# Floquet solutions in one dimension and the discriminant condition

## Statement and conventions

An electron of mass $m$ moves along $z$ in a real potential with $V(z+a)=V(z)$. The potential is bounded and piecewise continuous, and the energy $E$ is real. With

$$u(z)=\frac{2mV(z)}{\hbar^2},\qquad \varepsilon=\frac{2mE}{\hbar^2},$$

the Schrödinger equation reads

$$\psi''(z)=[u(z)-\varepsilon]\,\psi(z). \tag{1}$$

A solution has continuous $\psi$ and $\psi'$ and satisfies (1) wherever $u$ is continuous. It need not be normalisable. "Bounded" means bounded on the whole line, $-\infty<z<\infty$. A prime denotes $d/dz$.

Two real solutions $y_1,y_2$ are fixed by their data at the origin:

$$y_1(0)=1,\quad y_1'(0)=0,\qquad y_2(0)=0,\quad y_2'(0)=1 .$$

Every solution is $\psi=\psi(0)\,y_1+\psi'(0)\,y_2$. The **discriminant** is the real number

$$D(E)=y_1(a)+y_2'(a). \tag{2}$$

An energy $E_0$ is called an *edge of an open gap* if $|D(E_0)|=2$ and $E_0$ is an endpoint of an open interval in which $|D|>2$.

**Result.**

1. A nonzero bounded solution exists if and only if $|D(E)|\le 2$.
2. If $|D|\le2$, there is a Bloch solution $\psi(z+a)=e^{ika}\psi(z)$ with real $k$, and every such $k$ obeys
$$\cos ka=\tfrac12 D(E). \tag{3}$$
3. At an edge of an open gap the bounded solutions are the multiples of one Bloch solution. Every solution independent of it grows linearly with the number of periods.

Both derivations use the Wronskian $W(f,g)=fg'-f'g$. If $f$ and $g$ solve (1) at the same energy, then

$$W'=fg''-f''g=(u-\varepsilon)(fg-fg)=0,$$

so $W$ does not depend on $z$. Both also use periodicity in the same way: if $\psi(z)$ solves (1), so do $\psi(z+a)$ and $\psi(z-a)$.

## First derivation: the monodromy matrix

### Multipliers

Collect the two solutions in

$$\Phi(z)=\begin{pmatrix}y_1&y_2\\ y_1'&y_2'\end{pmatrix},\qquad \Phi(0)=\mathbb 1,\qquad M=\Phi(a).$$

The matrix $M$ carries the data $(\psi,\psi')^T$ of any solution from $z=0$ to $z=a$. Because $\psi(z+a)$ is again a solution, the same $M$ carries the data from $a$ to $2a$, and after $n$ periods

$$\begin{pmatrix}\psi(na)\\ \psi'(na)\end{pmatrix}=M^n\begin{pmatrix}\psi(0)\\ \psi'(0)\end{pmatrix}.$$

This holds for negative $n$ too, since $M$ is invertible: $\det\Phi(z)=W(y_1,y_2)$ is constant and equals 1 at $z=0$, so $\det M=1$.

A solution with $\psi(z+a)=\lambda\psi(z)$ has data at the origin that form an eigenvector of $M$ with eigenvalue $\lambda$. Conversely, if the data form such an eigenvector, then $\psi(z+a)$ and $\lambda\psi(z)$ are two solutions with equal data at $z=0$, and by uniqueness they coincide. The multipliers are therefore the roots of

$$\det(M-\lambda\mathbb 1)=\lambda^2-D\lambda+1=0,\qquad \lambda_\pm=\frac D2\pm\sqrt{\frac{D^2}{4}-1}, \tag{4}$$

with $\lambda_+\lambda_-=1$ and $\lambda_++\lambda_-=D$.

### The three cases

**Case $|D|<2$.** The roots are complex conjugates with product 1, so they have modulus 1. Write them as $e^{\pm ika}$ with real $k$. Their sum gives $2\cos ka=D$. They are distinct, so their two eigenvectors span all initial data. Each of the two Bloch solutions has the same modulus in every period and is continuous, hence bounded. Every solution is a combination of the two and is bounded.

**Case $|D|>2$.** The roots are real and distinct. Call them $\lambda$ and $1/\lambda$ with $|\lambda|>1$, and let $f$ and $g$ be the corresponding solutions. Any solution is $\psi=Af+Bg$, and

$$\psi(z+na)=A\lambda^nf(z)+B\lambda^{-n}g(z).$$

If $A\ne0$, choose $z$ with $f(z)\neq0$; the right side diverges for $n\to+\infty$. If $B\neq0$, choose $z$ with $g(z)\ne0$; it diverges for $n\to-\infty$. A bounded solution thus has $A=B=0$.

**Case $|D|=2$.** Put $D=2\sigma$ with $\sigma=\pm1$. Equation (4) has the double root $\lambda=\sigma$. At least one eigenvector exists, and it gives a bounded solution with $e^{ika}=\sigma$, which satisfies (3).

These cases prove parts 1 and 2. A Bloch solution with real $k$ has a multiplier that solves (4), so $D=e^{ika}+e^{-ika}$ holds for every such $k$.

### The second solution at an edge

Let $D=2\sigma$ and define $N=\sigma M-\mathbb 1$. The Cayley–Hamilton theorem gives $(M-\sigma\mathbb 1)^2=0$, hence $N^2=0$. The binomial expansion then stops after two terms:

$$M^n=\sigma^n(\mathbb 1+N)^n=\sigma^n(\mathbb 1+nN). \tag{5}$$

If $N\neq0$, its kernel has dimension one and contains the data of the single Bloch solution. For data outside the kernel, (5) gives

$$\psi(z+na)=\sigma^n[\psi(z)+n\chi(z)],\qquad \chi(z)=\sigma\psi(z+a)-\psi(z)\not\equiv0. \tag{6}$$

This is linear growth. It remains to show that $N\neq0$ at an edge of an open gap.

Suppose instead that $M=\sigma\mathbb 1$ at $\varepsilon_0$. Equation (1) in matrix form is $\Phi'=A\Phi$ with

$$A=\begin{pmatrix}0&1\\u-\varepsilon&0\end{pmatrix},\qquad \partial_\varepsilon A=\begin{pmatrix}0&0\\-1&0\end{pmatrix}.$$

Differentiation with respect to $\varepsilon$ gives $(\Phi^{-1}\partial_\varepsilon\Phi)'=\Phi^{-1}(\partial_\varepsilon A)\Phi$. Since $\partial_\varepsilon\Phi(0)=0$, integration over one period yields $\partial_\varepsilon M=MK$ with

$$K=\int_0^a\begin{pmatrix}y_1y_2&y_2^2\\-y_1^2&-y_1y_2\end{pmatrix}dz. \tag{7}$$

The solutions of a linear equation whose coefficients are analytic in a parameter are analytic in that parameter. With $\delta=\varepsilon-\varepsilon_0$ we can therefore expand

$$\sigma M(\varepsilon)=\mathbb 1+\delta K+\delta^2L+O(\delta^3),$$

where $K$ is taken at $\varepsilon_0$ and $L$ is some matrix. For a $2\times2$ matrix $X$, $\det(\mathbb 1+X)=1+\operatorname{tr}X+\det X$. The condition $\det M=1$ then requires, at second order, $\operatorname{tr}L=-\det K$. As $\operatorname{tr}K=0$,

$$D(\varepsilon)=\sigma\left[2-\delta^2\det K+O(\delta^3)\right],$$

$$\det K=\int_0^a y_1^2\,dz\int_0^a y_2^2\,dz-\Big(\int_0^a y_1y_2\,dz\Big)^2>0 . \tag{8}$$

The inequality is that of Cauchy and Schwarz, strict because $y_1$ and $y_2$ are linearly independent on the period. So $|D|<2$ on both sides of $\varepsilon_0$, and $\varepsilon_0$ is no endpoint of an interval with $|D|>2$. At an edge of an open gap, $M\neq\sigma\mathbb 1$, and part 3 follows.

## Second derivation: a recursion over three periods

This route works with the values of a solution at points one period apart.

### The recursion

The Wronskian of a solution with a shifted solution can be evaluated at $z=-a$ and at $z=0$. Equating the two values gives the solutions one period to the left:

| Wronskian | value at $-a$ | value at $0$ |
|---|---|---|
| $W(y_1(z),\,y_2(z+a))$ | $y_1(-a)$ | $y_2'(a)$ |
| $W(y_1(z),\,y_1(z+a))$ | $-y_1'(-a)$ | $y_1'(a)$ |
| $W(y_2(z),\,y_2(z+a))$ | $y_2(-a)$ | $-y_2(a)$ |
| $W(y_2(z),\,y_1(z+a))$ | $-y_2'(-a)$ | $-y_1(a)$ |

Consider $y_1(z+a)+y_1(z-a)$. It is a solution. At $z=0$ its value is $y_1(a)+y_2'(a)=D$ and its slope is $y_1'(a)-y_1'(a)=0$. These are the data of $Dy_1$. Likewise $y_2(z+a)+y_2(z-a)$ has value $0$ and slope $y_2'(a)+y_1(a)=D$, the data of $Dy_2$. By uniqueness and linearity, every solution obeys

$$\psi(z+a)+\psi(z-a)=D\,\psi(z)\qquad\text{for all }z. \tag{9}$$

### Bounded and unbounded solutions

Real and imaginary parts of a solution are solutions, so it suffices to test real ones for boundedness. Fix $z$ and write $c_n=\psi(z+na)$. Then $c_{n+1}+c_{n-1}=Dc_n$.

**Case $|D|>2$.** Suppose $\psi$ is bounded, and let $S=\sup_n|c_n|$. From the recursion, $|D|\,|c_n|\le2S$ for every $n$, hence $|D|S\le2S$. This forces $S=0$. As $z$ was arbitrary, $\psi\equiv0$.

**Case $|D|<2$.** Define

$$J=c_{n+1}^2-Dc_nc_{n+1}+c_n^2 .$$

Its change from $n-1$ to $n$ is $(c_{n+1}-c_{n-1})(c_{n+1}+c_{n-1}-Dc_n)=0$, so $J$ depends on $z$ but not on $n$. Since $2|c_nc_{n+1}|\le c_n^2+c_{n+1}^2$,

$$J\ge\Big(1-\frac{|D|}{2}\Big)\left(c_n^2+c_{n+1}^2\right). \tag{10}$$

For $z$ in $[0,a]$ the function $J(z)$ is continuous and therefore bounded. By (10) so is $\psi(z+na)$ for all $n$. Every solution is bounded.

**Case $D=2\sigma$, $\sigma=\pm1$.** The numbers $d_n=\sigma^nc_n$ obey $d_{n+1}-2d_n+d_{n-1}=0$. Their successive differences are equal, so $d_n=d_0+n(d_1-d_0)$, or

$$\psi(z+na)=\sigma^n\left[\psi(z)+n\chi(z)\right],\qquad \chi(z)=\sigma\psi(z+a)-\psi(z). \tag{11}$$

The function $\chi$ is a solution, and (9) gives $\chi(z+a)=\sigma\chi(z)$, so $\chi$ is bounded. If some $\psi$ has $\chi\not\equiv0$, this $\chi$ is a nonzero bounded solution. If $\chi\equiv0$ for every $\psi$, all solutions are bounded. Part 1 is proved.

### Bloch solutions

Let $\lambda$ be a number, real or complex, with $\lambda+1/\lambda=D$. Take any nonzero real solution $\psi$ and form

$$\varphi(z)=\psi(z+a)-\lambda^{-1}\psi(z).$$

With (9),

$$\varphi(z+a)=(D-\lambda^{-1})\psi(z+a)-\psi(z)=\lambda\varphi(z). \tag{12}$$

If $\varphi\not\equiv0$, it has the multiplier $\lambda$. If $\varphi\equiv0$, then $\psi$ itself has the multiplier $1/\lambda$. For $|D|\le2$ there is a real $k$ with $2\cos ka=D$, and $\lambda=e^{ika}$ is allowed; a Bloch solution with wave number $k$ or $-k$ exists. Conversely, insert $\psi(z+a)=e^{ika}\psi(z)$ into (9) at a point where $\psi\neq0$. The result is $2\cos ka=D$, which is (3).

### The second solution at an edge

Let $\varepsilon_0$ be an edge of an open gap with $D=2\sigma$. Equation (11) gives linear growth for each $\psi$ with $\chi\not\equiv0$, and it must be shown that such a $\psi$ exists. Consider for real $\psi$ the quantity

$$Q_\varepsilon[\psi]=W(\psi(z),\psi(z+a))=\psi(0)\psi'(a)-\psi'(0)\psi(a),$$

which is a quadratic form in the two data $\psi(0),\psi'(0)$.

Suppose that at $\varepsilon_0$ every solution obeys $\psi(z+a)=\sigma\psi(z)$. Then $Q_{\varepsilon_0}=0$. Now vary $\varepsilon$ at fixed data and write $\dot\psi=\partial_\varepsilon\psi$, so that $\dot\psi(0)=\dot\psi'(0)=0$. Differentiating (1) gives $\dot\psi''=(u-\varepsilon)\dot\psi-\psi$, and hence $W(\psi,\dot\psi)'=-\psi^2$. With $\psi(0)=\sigma\psi(a)$ and $\psi'(0)=\sigma\psi'(a)$,

$$\partial_\varepsilon Q\big|_{\varepsilon_0}=\psi(0)\dot\psi'(a)-\psi'(0)\dot\psi(a)=\sigma W(\psi,\dot\psi)\big|_{z=a}=-\sigma\int_0^a\psi^2\,dz. \tag{13}$$

The right side is a definite form in the data. The three coefficients of $Q_\varepsilon/(\varepsilon-\varepsilon_0)$ tend to those of this form, so $Q_\varepsilon$ is definite for all $\varepsilon\neq\varepsilon_0$ close enough to $\varepsilon_0$.

Some of these $\varepsilon$ lie in the gap, where $|D|>2$. There $\lambda+1/\lambda=D$ has a real root, and (12) supplies a nonzero real solution with a real multiplier $\mu$. For it $Q_\varepsilon=\mu W(\psi,\psi)=0$, which contradicts definiteness. So a solution with $\chi\not\equiv0$ exists at $\varepsilon_0$.

The solutions with $\chi\equiv0$ form a linear space. It contains the function $\chi$ just found, and it is not the whole two-dimensional solution space. Its dimension is therefore one: one Bloch solution up to a factor, and linear growth for all others. This is part 3.

## A layered model metal along its surface normal

Take a model metal with atomic layers stacked along the surface normal $z$, at an assumed spacing $a=$ 0.2 nm. The model potential is zero in a well of width $a/2$ centred on each layer and has an assumed height $V_0=$ 5 eV between the wells. The mass is the free-electron mass. All numbers below belong to this model.

Place $z=0$ at a well centre. For $E>V_0$ let $q=\sqrt{2mE}/\hbar$ and $p=\sqrt{2m(E-V_0)}/\hbar$. A flat stretch of length $l$ with wave number $q$ carries the data by

$$P_q(l)=\begin{pmatrix}\cos ql&q^{-1}\sin ql\\-q\sin ql&\cos ql\end{pmatrix},\qquad M=P_q(\tfrac a4)\,P_p(\tfrac a2)\,P_q(\tfrac a4),$$

and the trace is

$$D=2\cos\frac{qa}{2}\cos\frac{pa}{2}-\Big(\frac qp+\frac pq\Big)\sin\frac{qa}{2}\sin\frac{pa}{2}. \tag{14}$$

**In a band.** At $E=$ 8 eV, (14) gives $D=$ −1.57, and (3) gives $ka=$ 2.48, or $k=$ 12.4 nm$^{-1}$. Diagonalising the Hamiltonian at this $k$ in the plane waves $e^{i(k+2\pi j/a)z}$ with $|j|\le$ 30 returns a lowest level of 8.0000 eV.

**At the edges.** The condition $D=-2$ is met at 10.27 eV and 13.46 eV, which bound a gap of 3.18 eV. The same plane-wave calculation at $ka=\pi$ gives 10.27 eV and 13.46 eV for its two lowest levels.

The discriminant (14) lies below the bound $-2$ between the two edges and above it in the adjoining parts of the bands. It is plotted against $E$ at fixed $a=$ 0.2 nm and $V_0=$ 5 eV. The curve crosses the bound at both edges, and its dip below $-2$ is shallow although the gap is wide.

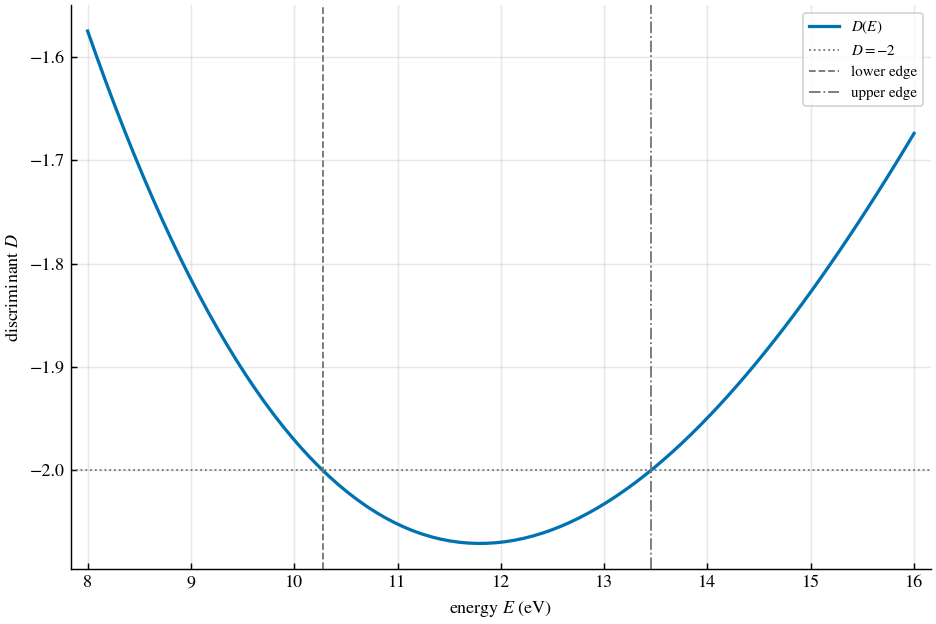

**In the gap.** At the midpoint $D=$ −2.071. Writing the multipliers as $-e^{\pm\kappa a}$ turns $\lambda+1/\lambda=D$ into $\cosh\kappa a=|D|/2$, so $1/\kappa=$ 0.754 nm. In a crystal that fills only the half-line $z>0$, boundedness is required for $z\to+\infty$ alone, and the solution with multiplier $-e^{-\kappa a}$ meets it. This solution belongs to a surface state if its ratio $\psi'/\psi$ at the surface equals that of the decaying solution outside.

The three kinds of behaviour appear in $y_2(na)$. Recursion (9) with $y_2(0)=0$ gives

$$\frac{y_2(na)}{y_2(a)}=\frac{\sin nka}{\sin ka},\qquad (-1)^{n-1}n,\qquad(-1)^{n-1}\frac{\sinh n\kappa a}{\sinh\kappa a}$$

in the band, at the lower edge and at mid-gap, respectively.

| $n$ | $y_2(na)/a$, band | $y_2(na)/a$, lower edge | $y_2(na)/a$, mid-gap |
|---|---|---|---|
| 1 | 0.389 | 0.191 | 0.0842 |
| 4 | −0.294 | −0.764 | −0.399 |
| 8 | 0.521 | −1.53 | −1.29 |
| 16 | 0.589 | −3.06 | −10.9 |

At the lower edge the bounded partner of $y_2$ is $y_1$, which is even about the well centre and changes sign from one period to the next.

## What each route assumes

**Common premises.** Both routes take $V$ real, periodic, bounded and piecewise continuous, and $E$ real. Both rest on existence and uniqueness of the solution of (1) for given data, and on the constancy of the Wronskian, which holds because (1) has no term in $\psi'$. Neither uses a symmetry $V(-z)=V(z)$, a weak potential or a boundary condition at the ends of a finite crystal.

**The monodromy route** assumes, in addition:

- the eigenvalue theory of $2\times2$ matrices, including the Cayley–Hamilton theorem for the double root;
- analytic dependence of $M$ on $\varepsilon$, used to second order in (8);
- the Cauchy–Schwarz inequality, which fixes the sign of that second-order term.

Reality of $V$ and $E$ enters through the reality of $D$, which separates the three cases, and through the reality of $y_1$ and $y_2$ in (8). The step $\det M=1$ does not need it.

**The recursion route** assumes, in addition:

- the comparison of a solution with its two neighbours in (9), after which boundedness is a question about number sequences;
- real solutions, so that $J$ and $Q_\varepsilon$ are real quadratic forms whose definiteness has a meaning;
- a first derivative of the solutions with respect to $\varepsilon$ at the edge, used in (13). No second-order expansion is needed.